**1. What is to be shown.** Let $t=T/T_c$, let $-e$ be the electron charge ($e>0$), and let $N_0$ be the normal density of states per volume, energy and spin. In SI units, to leading order in $1-t$, the free-energy density of the superconducting state minus that of the normal state is

$$f=N_0\left[(t-1)|\Delta|^2+b|\Delta|^4+c\,|\mathbf D\Delta|^2\right],\qquad \mathbf D=\nabla+\frac{2ie}{\hbar}\mathbf A,$$

$$b=\frac{7\zeta(3)}{16\pi^2k_B^2T_c^2},\qquad c=\frac{\hbar^2v_F^2}{3}\,b=\frac{7\zeta(3)\hbar^2v_F^2}{48\pi^2k_B^2T_c^2}.$$

The field energy $B^2/2\mu_0$ is added separately.

**2. Premises.** The metal is three-dimensional and free of impurities. Its one-electron operator is $h=(-i\hbar\nabla+e\mathbf A)^2/2m-\mu$, with band mass $m$. A contact attraction $-g\,\psi_\uparrow^\dagger\psi_\downarrow^\dagger\psi_\downarrow\psi_\uparrow$, $g>0$, acts in mean field. Near the Fermi surface $N_0$ and the speed $v_F$ are taken as constant. Matsubara energies $\varepsilon_n=(2n+1)\pi k_BT$ are kept for $|\varepsilon_n|<\varepsilon_c$, with $k_BT_c\ll\varepsilon_c\ll\mu$. The Zeeman energy and the magnetism of the normal state are left out.

**3. What fixes the prefactor of $f$.** Multiplying a functional by a constant leaves its field equation unchanged, so the field equation alone does not fix the prefactor. Here the factor follows from the mean-field Hamiltonian density with $\Delta=g\langle\psi_\uparrow\psi_\downarrow\rangle$ at self-consistency,

$$\sum_\sigma\psi_\sigma^\dagger h\psi_\sigma+\Delta\,\psi_\uparrow^\dagger\psi_\downarrow^\dagger+\Delta^*\psi_\downarrow\psi_\uparrow+\frac{|\Delta|^2}{g}.$$

Let $\Omega[\Delta]$ be its grand potential for an arbitrary $\Delta(\mathbf r)$. The derivative of a grand potential with respect to a parameter is the thermal mean of the derivative of the Hamiltonian. With $\psi_\downarrow\psi_\uparrow=-\psi_\uparrow\psi_\downarrow$ this gives

$$\frac{\delta\Omega}{\delta\Delta^*}=\frac{\Delta}{g}-\langle\psi_\uparrow\psi_\downarrow\rangle .$$

Setting it to zero is the gap equation; integrating it from $\Delta=0$ gives $f$, factor included.

**4. The Gor'kov equations and their signs.** For the spinor $(\psi_\uparrow,\psi_\downarrow^\dagger)$ the Green function is the inverse of $i\varepsilon_n-H$, where $H$ has diagonal entries $h,-h^*$ and off-diagonal entries $\Delta,\Delta^*$. Its second column obeys

$$(i\varepsilon_n-h)F=\Delta\bar G,\qquad (i\varepsilon_n+h^*)\bar G=1+\Delta^*F .$$

Since $F$ is the transform of $-\langle T_\tau\psi_\uparrow\psi_\downarrow\rangle$, we have $\langle\psi_\uparrow\psi_\downarrow\rangle=-k_BT\sum_nF(\mathbf r,\mathbf r)$. With $G_0=(i\varepsilon_n-h)^{-1}$ and $\bar G_0=(i\varepsilon_n+h^*)^{-1}$, iteration yields

$$F=G_0\Delta\bar G_0+G_0\Delta\bar G_0\Delta^*G_0\Delta\bar G_0+\dots$$

**5. The linear term at finite wave vector.** Put $\mathbf A=0$ and $\Delta\propto e^{i\mathbf q\cdot\mathbf r}$. The two lines carry wave vectors $\mathbf k\pm\mathbf q/2$. With $\eta$ the band energy from $\mu$, their energies are $\eta+\hbar^2q^2/8m\pm s$, where $s=\hbar\mathbf v\cdot\mathbf q/2$. The term $\hbar^2q^2/8m$ shifts both energies alike and is absorbed in the integration variable $\eta$. Then

$$\int_{-\infty}^{\infty}\frac{d\eta}{(i\varepsilon_n-\eta-s)(i\varepsilon_n+\eta-s)}=-\frac{\pi}{|\varepsilon_n|+is\,\mathrm{sgn}\,\varepsilon_n}.$$

This is $-\int d\eta/(\eta^2+w^2)=-\pi/w$ with $w=|\varepsilon_n|+is\,\mathrm{sgn}\,\varepsilon_n$, whose real part is positive. Averaging over the Fermi surface cancels the part odd in $\mathbf v$. Hence $\langle\psi_\uparrow\psi_\downarrow\rangle=K(q)\Delta$ at linear order, with

$$K(q)=2\pi k_BTN_0\sum_{n\ge0}\left\langle\frac{\varepsilon_n}{\varepsilon_n^2+s^2}\right\rangle
=2\pi k_BTN_0\sum_{n\ge0}\left[\frac1{\varepsilon_n}-\frac{\langle s^2\rangle}{\varepsilon_n^3}+\dots\right].$$

The angular average is $\langle s^2\rangle=\hbar^2v_F^2q^2/12$. From $\sum_{n\ge0}(2n+1)^{-3}=7\zeta(3)/8$,

$$2\pi k_BT\sum_{n\ge0}\frac1{\varepsilon_n^3}=\frac{7\zeta(3)}{4\pi^2k_B^2T^2}.$$

The $q^2$ term is therefore $-N_0c\,q^2$ once $T$ is set to $T_c$ in the coefficient.

**6. Where the coupling and the cutoff go.** Let $N=\varepsilon_c/(2\pi k_BT)$ be the number of nonnegative $n$ kept. For large $N$,

$$2\pi k_BT\sum_{n=0}^{N-1}\frac1{\varepsilon_n}=\sum_{n=0}^{N-1}\frac1{n+1/2}\to\ln N+\gamma_E+2\ln2 ,$$

where $\gamma_E$ is Euler's constant. At $T_c$ the linear gap equation reads $1/g=K(0)$. Subtracting the sums at the two temperatures gives

$$\frac1g-K(0)=N_0\ln\frac{T}{T_c}=N_0(t-1)+O\big((1-t)^2\big).$$

**7. The cubic term.** For uniform $\Delta$ the second term of the iteration is $|\Delta|^2\Delta/(\varepsilon_n^2+\eta^2)^2$. Since $\int d\eta\,(\varepsilon_n^2+\eta^2)^{-2}=\pi/(2|\varepsilon_n|^3)$, it adds to $\delta\Omega/\delta\Delta^*$

$$N_0k_BT\sum_n\frac{\pi}{2|\varepsilon_n|^3}|\Delta|^2\Delta
=N_0\frac{7\zeta(3)}{8\pi^2k_B^2T^2}|\Delta|^2\Delta\to2bN_0|\Delta|^2\Delta .$$

The sum here runs over both signs of $\varepsilon_n$. The factor 2 is removed by integration, because $\partial|\Delta|^4/\partial\Delta^*=2|\Delta|^2\Delta$.

**8. Why the charge is $2e$.** The change $\psi_\sigma\to e^{i\chi}\psi_\sigma$, $\mathbf A\to\mathbf A-(\hbar/e)\nabla\chi$ leaves the theory unchanged. The pair amplitude contains two field operators, so $\Delta\to e^{2i\chi}\Delta$. The derivative that acquires the same phase factor is $\mathbf D$, with $2e$ in it. The second-order term must have the form $C_{ij}D_iD_j\Delta$; isotropy makes $C_{ij}$ proportional to $\delta_{ij}$ and forbids a scalar linear in $\mathbf B$ times $\Delta$. Thus $-q^2$ becomes $\mathbf D^2$.

**9. Assembly and ordering.** Notes 5 to 8 combine to

$$\frac{\delta\Omega}{\delta\Delta^*}=N_0\left[(t-1)\Delta+2b|\Delta|^2\Delta-c\,\mathbf D^2\Delta\right].$$

This is the variation of $\int f\,d^3r$ if the surface term vanishes, as it does for periodic boundaries or a zero normal component of $\mathbf D\Delta$. With $|\Delta|^2/(k_BT_c)^2$ and $\hbar^2v_F^2\mathbf D^2/(k_BT_c)^2$ of order $1-t$, each retained term of $f$ is of order $(1-t)^2$. Sixth-order terms, terms with four derivatives, and terms with two derivatives and four powers of $\Delta$ are of order $(1-t)^3$. This justifies setting $T=T_c$ in $b$ and $c$.

**10. Coherence length.** The linear equation $c\,\mathbf D^2\Delta=-(1-t)\Delta$ defines $\xi(T)^2=c/(1-t)$. To compare it with $\xi_0=\hbar v_F/(\pi\Delta_0)$, the zero-temperature gap $\Delta_0$ is needed. For uniform $\Delta$ the Gor'kov equations give $F=-\Delta/(\varepsilon_n^2+\eta^2+|\Delta|^2)$. At $T=0$ the Matsubara sum becomes an integral, so for $\varepsilon_c\gg\Delta_0$

$$\frac1{gN_0}=\int_0^{\varepsilon_c}\frac{d\varepsilon}{\sqrt{\varepsilon^2+\Delta_0^2}}=\ln\frac{2\varepsilon_c}{\Delta_0}.$$

Equating this with the sum of note 6 at $T_c$ yields $\Delta_0=\pi e^{-\gamma_E}k_BT_c$. Therefore

$$\xi(T)=\pi e^{-\gamma_E}\sqrt{\frac{7\zeta(3)}{48}}\;\frac{\xi_0}{\sqrt{1-t}},$$

with numerical prefactor 0.739.

**11. Penetration depth.** The uniform minimum of $f$ is at $|\Delta|^2=(1-t)/(2b)$. For real uniform $\Delta$ and weak $\mathbf A$ with $\nabla\cdot\mathbf A=0$, the current density is

$$\mathbf j=-\frac{\partial f}{\partial\mathbf A}=-\frac{8e^2N_0c|\Delta|^2}{\hbar^2}\mathbf A .$$

Ampère's law then gives $\nabla^2\mathbf A=\mathbf A/\lambda^2$ with

$$\frac1{\lambda(T)^2}=\frac{8\mu_0e^2N_0c|\Delta|^2}{\hbar^2}=\frac43\mu_0e^2N_0v_F^2(1-t).$$

Define $\lambda_L(0)^{-2}=\mu_0ne^2/m$, where $n$ is the electron density. For the parabolic band $n/m=2N_0v_F^2/3$, so

$$\lambda(T)=\frac{\lambda_L(0)}{\sqrt{2(1-t)}} .$$

The factor $c$ contains $b$ and $|\Delta|^2$ contains $1/b$; this is why $\zeta(3)$ drops out of $\lambda$ but stays in $\xi$. The quotient

$$\kappa=\frac{\lambda(T)}{\xi(T)}=\frac{e^{\gamma_E}}{\pi}\sqrt{\frac{24}{7\zeta(3)}}\;\frac{\lambda_L(0)}{\xi_0}$$

is independent of temperature at this order, with numerical prefactor 0.957.

**12. What $\kappa$ decides.** Let the metal be unbounded, without surfaces. In a uniform field $[D_x,D_y]=2ieB/\hbar$, so $-\mathbf D^2$ has the oscillator ground value $2eB/\hbar$. The normal state of the unbounded metal therefore becomes unstable below $B_{c2}=\hbar/(2e\xi^2)$. The thermodynamic field follows from $B_c^2/2\mu_0=N_0(1-t)^2/(4b)$. Inserting $\xi$ and $\lambda$ gives $B_{c2}/B_c=\sqrt2\,\kappa$. For $\kappa>1/\sqrt2$ superconductivity thus nucleates above $B_c$, which is type-II behaviour.

**13. A numerical case.** Take an isotropic clean model metal as a stand-in for pure Nb. Its parameters are assumed: $T_c=$ 9 K, $v_F=$ 3 × 10⁵ m/s and $N_0=$ 55 eV⁻¹ nm⁻³ per spin. The results belong to this model and are not data for Nb. At $t=$ 0.95:

| Quantity | Value |
|---|---|
| $\xi_0$ | 45.9 nm |
| $\lambda_L(0)$ | 38.8 nm |
| $\xi(T)$ | 152 nm |
| $\lambda(T)$ | 123 nm |
| $B_c$ | 12.5 mT |
| $B_{c2}$ | 14.3 mT |

The shorter of the two temperature-dependent lengths is $\lambda(T)$. For $q=1/\lambda(T)$ the largest $|s|/\varepsilon_0$ is 0.35; being below 1, it lies inside the convergence range of the series in note 5. The ratio of the lengths is $\kappa=$ 0.808, above $1/\sqrt2$, so the model metal is a type-II superconductor.

The expansion of $K(q)$ in note 5 is illustrated by plotting $[K(0)-K(q)]/N_0$ against the largest $|s|/\varepsilon_0$, once from the full Matsubara sum and once from the $q^2$ term alone, both at the same fixed $T$. At the marked $q=1/\lambda(T)$ of the model metal at $t=$ 0.95 the two curves are still close. The $q^2$ term lies above the full sum, and the gap is already wide where the series ceases to converge.

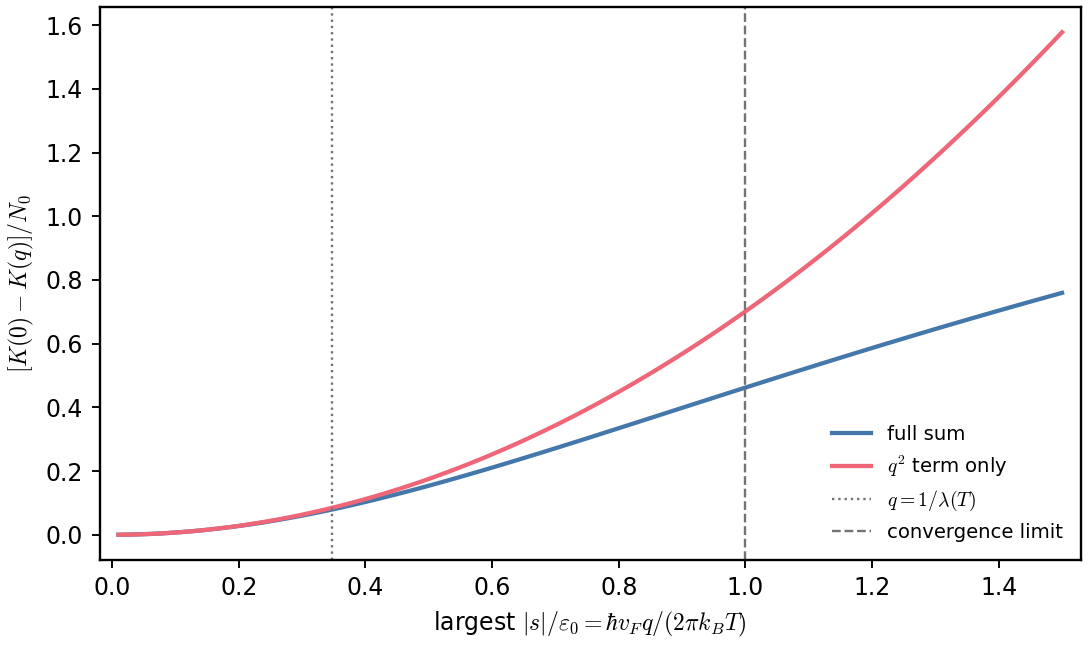

